Dear Marta,

Your p-type tellurium crystal has its Fermi level just below the saddle of the camel-back valence band, and there five readings fix the whole two-band model, up to one sign. Below are the readings, the inversion, the errors and a check against a sixth reading. All values were made for this exercise and rounded as data are; the results describe the model fitted to them.

1. THE READINGS

The magnetic field lies along the trigonal axis c, and the light is polarised along c. The errors are independent standard errors.

Cyclotron mass: m = (0.110 ± 0.002) mₑ
Higher oscillation frequency: F₁ = 4.75 ± 0.03 T
Lower oscillation frequency: F₂ = 1.90 ± 0.03 T
Onset of absorption between the two upper valence bands: W = 120 ± 1 meV
Hole density from the high-field Hall slope: p = 1.96 × 10¹⁷ cm⁻³, with error 5 × 10¹⁵ cm⁻³

The sixth reading, kept out of the inversion, is the photon energy at which the same absorption ends: W′ = 223 ± 2 meV.

Wanted are the band parameters A, B, β and Δ, and the position of the Fermi level.

2. THE MODEL

Measure the wave vector from the zone corner H, with kz along c and kt across it. In the basis of the two states with Jz = +3/2 and −3/2, take

H = −A kz² − B kt² − Δ + β kz σz + Δ σx,

with A, B and Δ positive and β real. The Pauli matrices act on the two basis states. The square of the last two terms together is Δ² + β²kz² times the unit matrix, so the bands are

E± = −A kz² − B kt² − Δ ± s, with s = √(Δ² + β²kz²).

Electron energy is counted upward, and its zero is the upper band at H. Write the Fermi level as E_F = −η. Positive η then means that it lies below this zero.

Put kt = 0 in the upper band and replace kz² by (s² − Δ²)/β². With the abbreviation s₀ = ½β²/A, completing the square gives

E₊ = D − (s − s₀)²/(2s₀), where D = (s₀ − Δ)²/(2s₀).   (1)

Since s starts at Δ when kz = 0 and grows with |kz|, the top at s = s₀ is reached at two nonzero values of kz if s₀ > Δ, that is, if β² > 2AΔ. The two maxima then lie at kz = ±k₀, with

k₀ = √(s₀² − Δ²)/|β| = √(β⁴ − 4A²Δ²)/(2|β|A),

and their height above H is

D = (β² − 2AΔ)²/(4Aβ²).

Between them H is a minimum along kz and a maximum along kt, hence a saddle.

The further premises are these. The temperature is low enough for a sharp Fermi level. All holes sit in the upper band around the two inequivalent corners H and H′. Time reversal carries one corner into the other with the wave vector reversed, and E± is even in the wave vector, so both corners hold equal numbers of holes. In the magnetic field, Zeeman terms are left out and the Fermi level stays at its zero-field value.

3. FROM THE OSCILLATIONS TO B, D AND η

In a field b along c, kt² takes the values (2eb/ħ)(n + 1/2), with n = 0, 1, 2 and so on, while kz stays a good quantum number. The term B kt² becomes (ħeb/m)(n + 1/2), with

B = ½ħ²/m.

Each level is the camel-back curve along kz, shifted down by this amount. Its density of states is singular where the curve is flat: at the two maxima and at kz = 0. The maxima pass the Fermi level when (ħeb/m)(n + 1/2) = D + η, and the point kz = 0 passes it when (ħeb/m)(n + 1/2) = η. Both conditions are periodic in 1/b. With κ = ħe/m, their frequencies are

F₁ = (D + η)/κ and F₂ = η/κ.

The second series needs η > 0, so its presence shows that the Fermi level has crossed the saddle. The inversion is

η = κF₂ and D = κ(F₁ − F₂).   (2)

The depth of the camel back thus follows from a difference of frequencies, whatever the position of the Fermi level below the saddle.

With κ = 1.05 meV/T the readings give

B = 0.346 ± 0.006 eV nm²
D = 3.00 ± 0.07 meV
η = 2.00 ± 0.05 meV

4. FROM THE ABSORPTION TO Δ

A photon lifts an electron from the full lower band into a hole state of the upper band at the same wave vector. The energy needed is E₊ − E₋ = 2√(Δ² + β²kz²). The lower band nowhere rises above −2Δ, so it is full if η < 2Δ.

For light polarised along c the coupling is proportional to ∂H/∂kz = −2Akz + βσz. The first term is a multiple of the unit matrix and joins no two different bands. For the second, σz² = 1 and the mean of σz in the upper band is βkz/s, so the squared matrix element of σz between the bands is 1 − β²kz²/s² = Δ²/s². It is nonzero at every kz, and the transition is allowed throughout the hole region.

Since η > 0, that region includes kz = 0, where s has its smallest value Δ. The onset is therefore W = 2Δ, and

Δ = 60.0 ± 0.5 meV.

The same value satisfies η < 2Δ, as required. Had the Fermi level been above the saddle, the states at kz = 0 would be full and the onset would lie above 2Δ. The lower oscillation frequency is thus what permits this reading of W.

5. FROM D AND Δ TO THE RATIO β²/A

The definition of D in (1) is a quadratic equation for s₀:

s₀² − 2(Δ + D)s₀ + Δ² = 0.

The product of its roots is Δ², so one root exceeds Δ and the other falls short of it. Two maxima require the larger:

s₀ = Δ + D + √(D(D + 2Δ)).   (3)

The result is s₀ = 82.2 meV, which is ½β²/A. No length has entered this step. The density depends on the length scale along kz, and the next section uses it to separate β from A.

6. FROM THE DENSITY TO β AND A

At fixed kz the holes fill a disc in the transverse plane, of area π(E₊ + η)/B, with E₊ taken at kt = 0. The disc shrinks to nothing at the end of the hole region, where E₊ = −η. By (1) this happens at

s_m = s₀ + √(2s₀(D + η)).   (4)

The other root of the square lies below Δ when η > 0 and is not reached.

Each wave-vector state of the upper band holds one electron, and there are two corners. Hence p is 2/(2π)³ times the volume of the hole region at one corner. With the variable u = |β|kz, an energy, the term A kz² becomes u²/(2s₀), and

p = J/(2π²B|β|),
J = ∫ [√(Δ² + u²) − Δ − u²/(2s₀) + η] du, from 0 to u_m,

where u_m = √(s_m² − Δ²). The integral is elementary:

J = ½[u_m s_m + Δ² arsinh(u_m/Δ)] − (Δ − η)u_m − u_m³/(6s₀).   (5)

Everything in J is known from the first four readings, so

|β| = J/(2π²Bp) and A = β²/(2s₀).   (6)

With s_m = 111 meV, u_m = 93.2 meV and J = 322 meV² I find

|β| = 0.240 ± 0.007 eV nm
A = 0.350 ± 0.02 eV nm²

The errors are derived in the next section.

Two equal maxima flank a shallow minimum at H in the upper band E₊, plotted along kz at kt = 0 for Δ = 60.0 meV, |β| = 0.240 eV nm and A = 0.350 eV nm². The Fermi level, drawn for η = 2.00 meV, lies below this minimum and meets the band only on the outer flanks, at |kz| = 0.389 nm⁻¹, so the hole region runs unbroken through kz = 0.

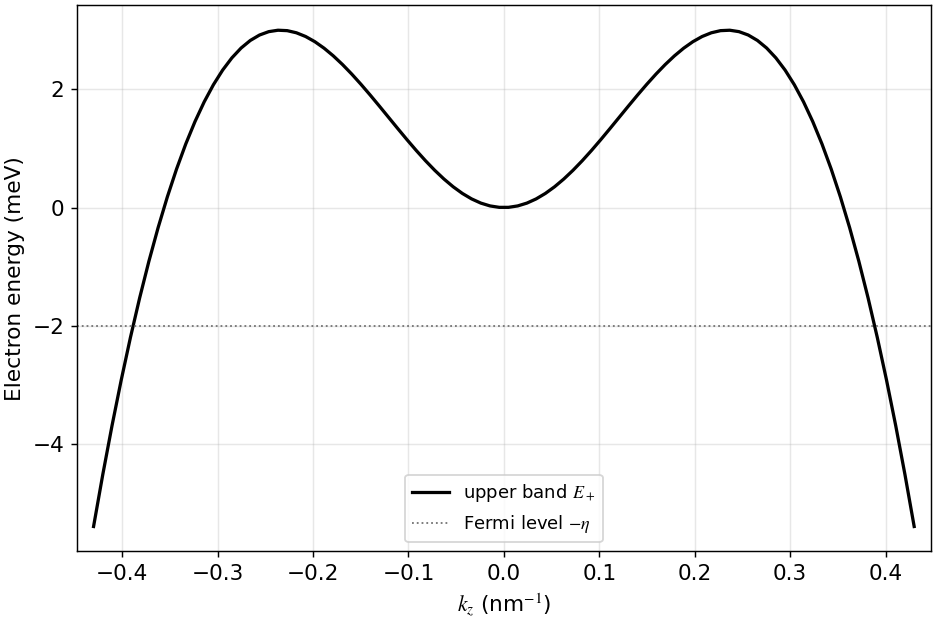

7. HOW THE ERRORS CARRY THROUGH

I work to first order in the errors. Differentiating the definition of D in (1) and solving for the change of s₀ gives

ds₀ = g dD + h dΔ, with g = 2s₀²/(s₀² − Δ²) and h = 2s₀/(s₀ + Δ).   (7)

Here g = 4.28 and h = 1.16. The factor g grows without bound as s₀ approaches Δ, so a shallow camel back gives a poorly determined s₀ for a given error in D.

For J there is a simplification. Its integrand vanishes at u_m, so a shift of the upper limit adds nothing to first order. The integrand can be differentiated with the limit held fixed:

∂J/∂η = u_m
∂J/∂s₀ = u_m³/(6s₀²), at fixed Δ and η
∂J/∂Δ = Δ arsinh(u_m/Δ) − u_m, at fixed s₀ and η

Inserting (7) for ds₀ leaves

dJ = u_m dη + a dD + q dΔ,   (8)
a = u_m³/(3(s₀² − Δ²)),
q = Δ arsinh(u_m/Δ) − u_m + u_m³/(3s₀(s₀ + Δ)).

The quantities D and η share the mass and the frequency F₂, so their errors are correlated. We must therefore go back to the five independent readings before adding squares. From (2),

dη = κ dF₂ − η dm/m,
dD = κ(dF₁ − dF₂) − D dm/m,

and dΔ = dW/2. The mass also enters (6) through B, which is proportional to 1/m.

Collecting the mass terms gives the coefficient 1 − (u_m η + aD)/J. This can be shortened. If Δ, D and η are all scaled by one factor, J scales by its square, and Euler's theorem for homogeneous functions gives ½(u_m η + aD + qΔ) = J. The coefficient is therefore qΔ/J − 1, and

dβ/β = −dp/p + (qΔ/J − 1) dm/m + (aκ/J) dF₁ + ((u_m − a)κ/J) dF₂ + (½q/J) dW.   (9)

For A, equation (6) gives

dA/A = 2(dβ/β) − ds₀/s₀,   (10)

where ds₀ is to be written in the same five readings before the squares are added.

Raising each reading in turn by its standard error changes the parameters by these percentages:

p: β by -2.55, A by -5.10
m: β by -0.69, A by -1.09
F₁: β by 0.84, A by 1.52
F₂: β by 0.08, A by 0.32
W: β by 0.52, A by 0.33

The root sums of squares are 2.8 % for β and 5.5 % for A. The density contributes more to each than the other four readings combined. If you halve its error, the error of β falls to 1.8 %. If you halve the other four errors instead, it falls to 2.6 %. 

The errors of A and β are strongly tied, because both inherit the density. In the combination ½β²/A = s₀ the density cancels, and its relative error is 0.79 %, smaller than that of either parameter. When you pass the results on, quote s₀ and |β| alongside A, or give the covariance. Treating the errors of A and β as independent would assign to s₀ an error of 7.8 %.

8. THE READING THAT WAS KEPT OUT

The absorption ends where the hole region ends, at the photon energy 2s_m. Equation (4) predicts 2s_m = 222 meV without using the density. For its error, write r = s_m − s₀, so that r² = 2s₀κF₁. Differentiation gives

ds_m = (1 + κF₁/r) ds₀ + (s₀/r) d(κF₁).

Expressed in the independent readings and added in squares, this yields an error of 1.8 meV for 2s_m. The reading W′ differs from the prediction by 1.2 meV, while the combined standard error of the two is 2.7 meV. The sixth reading therefore agrees with the model at this level. Since the prediction contains neither p nor β, the agreement tests s₀, Δ and η, and leaves the length scale untested.

9. WHAT FOLLOWS, AND WHAT STAYS OPEN

The central values place the two maxima at k₀ = 0.234 nm⁻¹ on either side of H. They also give the density at which the Fermi level touches the saddle. With η = 0, equation (4) becomes s_m = 2s₀ − Δ. Let J_s be the value of (5) with this s_m, its u_m and η = 0. Since B and β are common to both densities,

p_s = p J_s/J = 8.69 × 10¹⁶ cm⁻³.

Your sample lies above this density, in accord with its second oscillation frequency.

One thing the six readings cannot tell is the sign of β, because the energies and the squared matrix element contain β². The sign appears in the angular momentum of the upper band,

⟨Jz⟩ = (3/2) β kz/√(Δ² + β²kz²),

which is odd in kz. Its magnitude at the maxima is (3/2)√(1 − Δ²/s₀²) = 1.03. A mirror plane containing c turns the crystal into its enantiomer. It keeps kz and reverses Jz, so β changes sign. Crystals of opposite handedness, otherwise alike, would give you the same six readings; a measurement of the sign of ⟨Jz⟩ at known kz would tell them apart.

Jonas